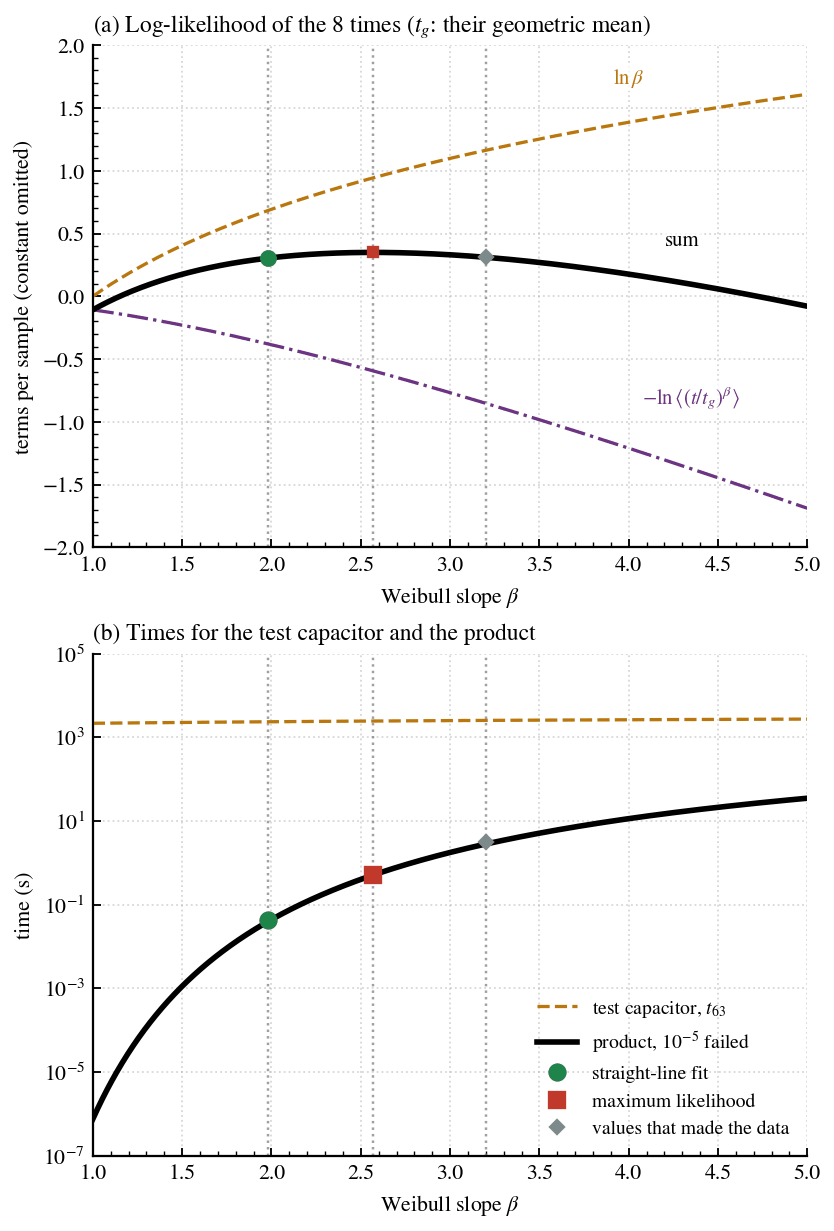

**Panel (a), dashed and dash-dotted curves.** Eight breakdown times, drawn at random by computer, are fitted with a Weibull law: failed share $F = 1-e^{-(t/t_{63})^\beta}$. A larger $\beta$ means a narrower distribution. The orange curve rewards narrowness; the purple one charges for the scatter the data actually have. The black sum peaks where their slopes cancel.

**Panel (a), red square to grey diamond.** The drop is only about 0.04 per sample. For eight samples that makes 0.32, so the best fit is just $e^{0.32}\approx1.4$ times as likely as the curve at the diamond's $\beta$, the slope that generated the data. The data can hardly tell them apart.

**Panel (b), same two markers.** Here they differ by a factor of about 6 in time. The black curve is the time by which $10^{-5}$ of the products have failed, and each product has about 29 000 times the area of a test capacitor.

**Panel (b), orange line.** It barely rises. The characteristic time $t_{63}$, when 63 % of test capacitors have failed, lies among the measured times, so they pin it down whatever $\beta$ is.

**Panel (b), gap at the left edge.** From orange to black is about 9.5 decades at $\beta=1$: 4.5 from the area, assuming randomly spread defects, and 5 from the small failed share. Elsewhere, divide by $\beta$. At $\beta=5$ this predicts 1.9 decades; check it at the right edge.

**Panel (a), height 0.1.** The black curve passes this level near $\beta=1.3$ and again near 4.3. Both slopes are $e^{8\times0.25}\approx7$ times less likely than the best one, which is hardly impossible. Carry them down to panel (b): the product's time runs from roughly $10^{-4}$ s to more than 10 s. A well-known $t_{63}$ does not give a well-known product lifetime.

Timing: the run behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
